# A fifth of the states, most of the charge

Today's model transistor has a wide, flat semiconductor channel at 300 K, with a gate behind 20 Å of insulator. I solved it for an electron mass of 0.5 (in free-electron masses), then drew the band curve for mass 0.1 as well. In two dimensions the number of states per area and energy is proportional to the mass, so the light band has five times fewer places for electrons. Both bands start 0.5 eV above the Fermi level.

The gate potential $V$ is shared: $\psi$ shifts the channel, and the rest drops across the insulator. That drop is $n/C_{ox}$, with $n$ the electron density and $C_{ox}$ the insulator capacitance. So each $V$ gives a straight grey line, and the channel settles where the line meets its band curve.

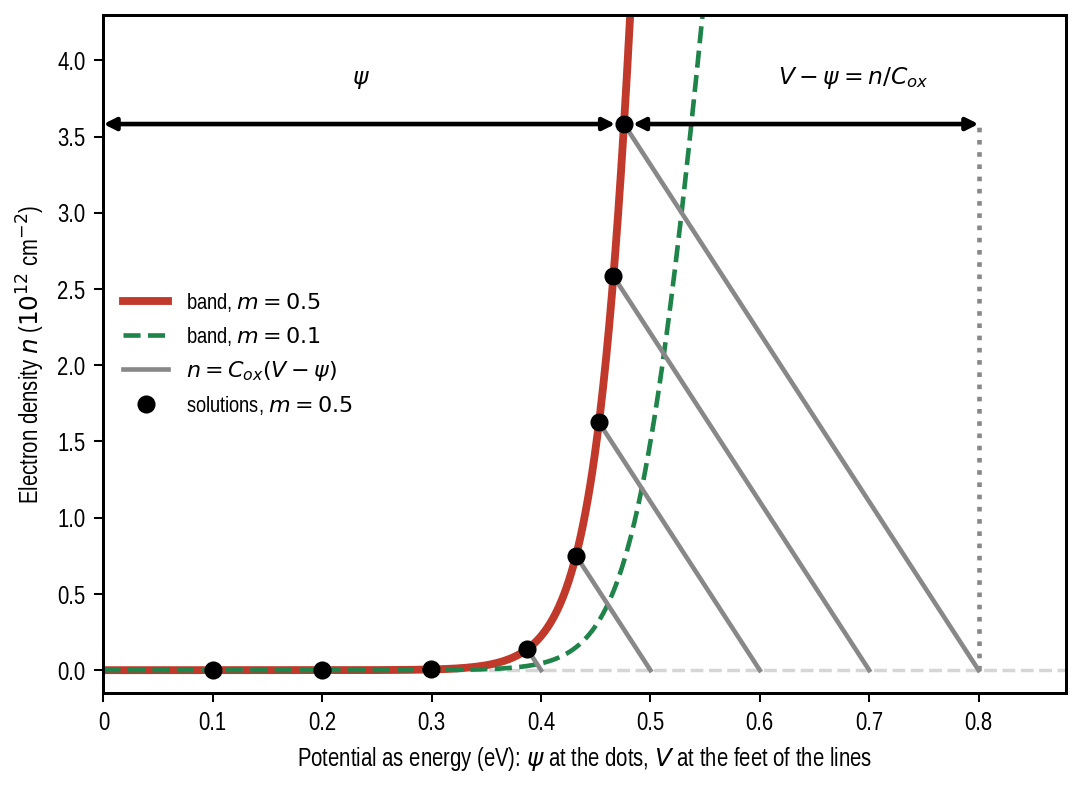

Start at the foot of the line at $V=0.8$ eV and climb. It meets the green curve first, then the red one at the top dot. Compare the heights of the two meetings. Five times fewer states, and the channel keeps more than four fifths of its charge!

## Where did the factor of five go?

My guess: into potential. While a band is nearly empty, its density grows as $e^{\psi/T}$, with the thermal energy $T=0.026$ eV. To make up for a factor of five in states, the channel needs only

$$\Delta\psi = T\ln 5 = 0.026\times1.61 = 0.042\ \text{eV}.$$

Check at a height of 0.5: the green curve does run about 0.04 eV to the right of the red one.

This extra potential is taken from the insulator's share, and the grey line sets the price. From its two ends, the slope has the size

$$C_{ox}\approx\frac{3.6}{0.80-0.48}\approx 11$$

in units of $10^{12}$ cm⁻² per eV. The loss should then be about $11\times0.042\approx0.46$, in the units of the vertical axis.

The drop between the two meetings is somewhat larger than that. The reason shows higher up: at a height of 3.5 the curves are about 0.06 eV apart. The exponential law needs $n$ well below $DT$, where $D$ is the number of states per area and energy. For the light band $DT$ is only 2.2 on this axis, so near the top its low states are filling up. Its curve still steepens, but it falls behind the exponential and needs extra potential to reach the same height. The heavy band, with $DT\approx11$, is much less affected.

(The electrons here feel one another only through their average potential. At the densities near the top, exchange and correlation would alter the details.)

## The same factor, at low gate potential

Now try the line from $V=0.5$ eV. Its green crossing is lower than its dot by a much larger *fraction* than before. With less voltage across the insulator, there is less to give up.

Further left, the dots at 0.1 and 0.2 eV sit right above their own $V$: $\psi$ has taken practically everything. The light band can't buy extra potential there, so it holds one fifth of the heavy band's charge. Both are too small to tell from zero on this axis, but the exponential law fixes their ratio.

So the density of states acts as a **multiplier** on the charge when the channel is nearly empty, and as a **shift in potential** once the insulator carries a good part of the voltage.

**To try:** double the mass from 0.5 to 1.0 and keep $V=0.8$ eV. Where does the top dot go?

The red curve slides left by about $T\ln2=0.018$ eV. The grey line stays put, so the dot climbs along it by about $11\times0.018\approx0.2$, from 3.6 to roughly 3.8. Twice the states buy about 6% more charge.